# Threshold drift from oxide traps: can I divide the trapped charge by $C_{ox}$?

**Question.** I am modelling an n-channel MOSFET on the C-face of 4H-SiC with a wet-grown gate oxide 50 nm thick. A positive gate stress lasts 10 s, and electrons tunnel from the channel into near-interface oxide traps. I assume these model parameters:

- trap density $N_t$ = 2 × 10¹⁸ $\mathrm{cm^{-3}}$, uniform in depth
- capture time $\tau(x)=\tau_0e^{x/\lambda}$ at distance $x$ from the SiC/oxide interface, with $\tau_0$ = 10⁻¹⁰ s and $\lambda$ = 0.1 nm
- relative permittivity of the oxide 3.9

I get the trapped charge from the depth the electrons have reached, and then I divide by the oxide capacitance. Is that the threshold shift?

---

**Answer.** No. That division treats every trapped electron as if it sat at the SiC interface. The shift is

$$
\Delta V_T=\frac{qN_tX}{C_{ox}}\left(1-\frac{X}{2t_{ox}}\right),\qquad X=\lambda\ln\frac{t}{\tau_0},
$$

for $\tau_0\le t$ and $X\le t_{ox}$.

## Conventions and premises

The coordinate $x$ runs from the SiC interface ($x=0$) to the gate ($x=t_{ox}$), and $q>0$. The oxide has uniform permittivity $\varepsilon_{ox}$, so $C_{ox}=\varepsilon_{ox}/t_{ox}$ per unit area.

All traps start empty and neutral, and a filled trap carries charge $-q$. After a stress time $t$, traps with $\tau(x)\le t$ count as filled and the others as empty. No trap changes its charge while the threshold is read.

Threshold means a fixed surface potential and a fixed charge $Q_s$ per unit area in the semiconductor and at its interface. The gate work function is fixed too, so the threshold shift equals the change in oxide voltage at fixed $Q_s$.

## Wrong attempt: this overestimates the shift

The filling front lies where the capture time equals the stress time:

$$
\tau_0e^{X/\lambda}=t\quad\Rightarrow\quad X=\lambda\ln\frac{t}{\tau_0}.
$$

The trapped charge per unit area has magnitude $qN_tX$. Dividing by the oxide capacitance gives

$$
\Delta V_T^{\text{wrong}}=\frac{qN_tX}{C_{ox}}=\frac{qN_t\lambda}{C_{ox}}\ln\frac{t}{\tau_0}.
$$

With your parameters, $X$ = 2.53 nm and the wrong answer is 1.175 V.

## The symptom

Let the front reach the gate, $X=t_{ox}$, so that the whole oxide holds the charge density $-qN_t$. The attempt never used the value of $Q_s$, so its result should also hold for $Q_s=0$.

In that case the field vanishes on the oxide side of the SiC interface, and Gauss's law gives

$$
E(x)=-\frac{qN_tx}{\varepsilon_{ox}}.
$$

The oxide voltage, gate minus interface, is then

$$
-\int_0^{t_{ox}}E\,dx=\frac{qN_tt_{ox}^2}{2\varepsilon_{ox}}.
$$

Without trapped charge, $Q_s=0$ requires zero oxide voltage, so this is the full shift. The attempt gives $qN_tt_{ox}/C_{ox}=qN_tt_{ox}^2/\varepsilon_{ox}$, which is twice as much.

## The faulty line

The front position and the trapped charge are right. The fault is the line

$$
\Delta V_T=\frac{qN_tX}{C_{ox}}.
$$

Take a thin sheet of charge $-\sigma$ per unit area at depth $a$. At fixed $Q_s$, Gauss's law leaves the field between the interface and the sheet unchanged. Between the sheet and the gate, the field changes by $-\sigma/\varepsilon_{ox}$. The oxide voltage therefore rises by

$$
\frac{\sigma(t_{ox}-a)}{\varepsilon_{ox}}=\frac{\sigma}{C_{ox}}\left(1-\frac{a}{t_{ox}}\right).
$$

The bracket is the lever arm of the charge. It equals 1 at the SiC interface and 0 at the gate. The faulty line sets it to 1 at every depth.

## Mended derivation

For a charge density $\rho(x)$ in the oxide, Gauss's law gives

$$
E(x)=\frac{1}{\varepsilon_{ox}}\left[Q_s+\int_0^x\rho(x')\,dx'\right].
$$

Integrate $-E$ across the oxide and exchange the order of the double integral. A charge at $x'$ contributes to the field over the remaining distance $t_{ox}-x'$, so

$$
V_{ox}=-\frac{Q_s}{C_{ox}}-\frac{1}{\varepsilon_{ox}}\int_0^{t_{ox}}(t_{ox}-x')\rho(x')\,dx'.
$$

The first term is the same before and after stress. Insert $\rho=-qN_t$ for $0<x'<X$ and $\rho=0$ beyond the front:

$$
\Delta V_T=\frac{qN_t}{\varepsilon_{ox}}\int_0^X(t_{ox}-x')\,dx'
=\frac{qN_t}{\varepsilon_{ox}}\left(t_{ox}X-\frac{X^2}{2}\right).
$$

Taking out $t_{ox}X$ and using $C_{ox}=\varepsilon_{ox}/t_{ox}$ gives

$$
\boxed{\Delta V_T=\frac{qN_tX}{C_{ox}}\left(1-\frac{X}{2t_{ox}}\right)}
$$

The filled layer acts like a sheet with the same total charge at its centre, $X/2$. At $X=t_{ox}$ the bracket is $1/2$, which removes the factor of two found above.

Compared with the straight line of the wrong attempt, the mended shift bends downwards as the front deepens, and it reaches half the wrong value at the gate. Both are plotted against $X$ for $t_{ox}$ = 50 nm, $N_t$ = 2 × 10¹⁸ $\mathrm{cm^{-3}}$ and a relative permittivity of 3.9. At the depth reached in your stress, $X$ = 2.53 nm, the two curves still lie close together.

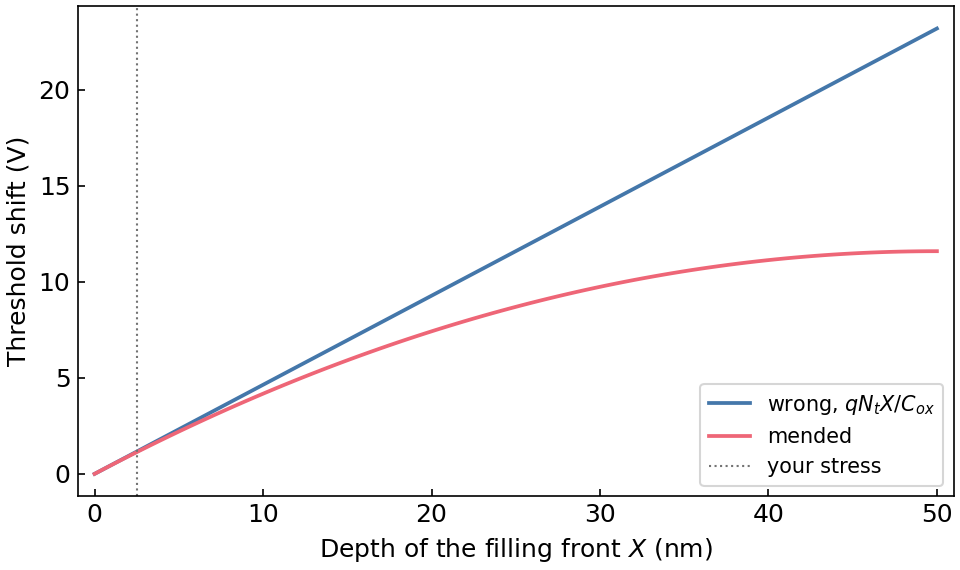

The time dependence changes as well. Since $dX/d\ln t=\lambda$,

$$
\frac{d\Delta V_T}{d\ln t}=\frac{qN_t\lambda}{C_{ox}}\left(1-\frac{X}{t_{ox}}\right).
$$

The drift plotted against $\ln t$ is thus a line that bends downwards, because each newly filled layer lies closer to the gate and has a shorter lever arm.

## Size of the error after your stress

Subtracting the mended shift from the wrong one gives

$$
\Delta V_T^{\text{wrong}}-\Delta V_T=\frac{qN_tX^2}{2\varepsilon_{ox}}.
$$

At fixed $N_t$ and $X$, this voltage error does not depend on the oxide thickness. Relative to the mended shift, the error is $X/(2t_{ox}-X)$, which does.

For your model at $t$ = 10 s:

| Quantity | Wrong | Mended | Excess |
|---|---:|---:|---:|
| Threshold shift (V) | 1.175 | 1.145 | 0.0298 |
| Local slope per decade of time (mV) | 106.8 | 101.4 | 5.41 |

The slope per decade is $\ln(10)\,d\Delta V_T/d\ln t$. The slip overstates the shift by 2.60 % and the local slope by 5.34 %.

The slip also matters if you run the calculation backwards. Given the mended shift and the same $X$, dividing by the full lever arm returns a trap density of

$$
N_t^{\text{wrong}}=N_t\left(1-\frac{X}{2t_{ox}}\right),
$$

which is 1.949 × 10¹⁸ $\mathrm{cm^{-3}}$ instead of the assumed 2 × 10¹⁸ $\mathrm{cm^{-3}}$. The same slip thus overestimates the drift from a known trap density and underestimates the trap density from a known drift.

These values belong to the model: the C-face and the wet oxidation enter through the assumed trap parameters.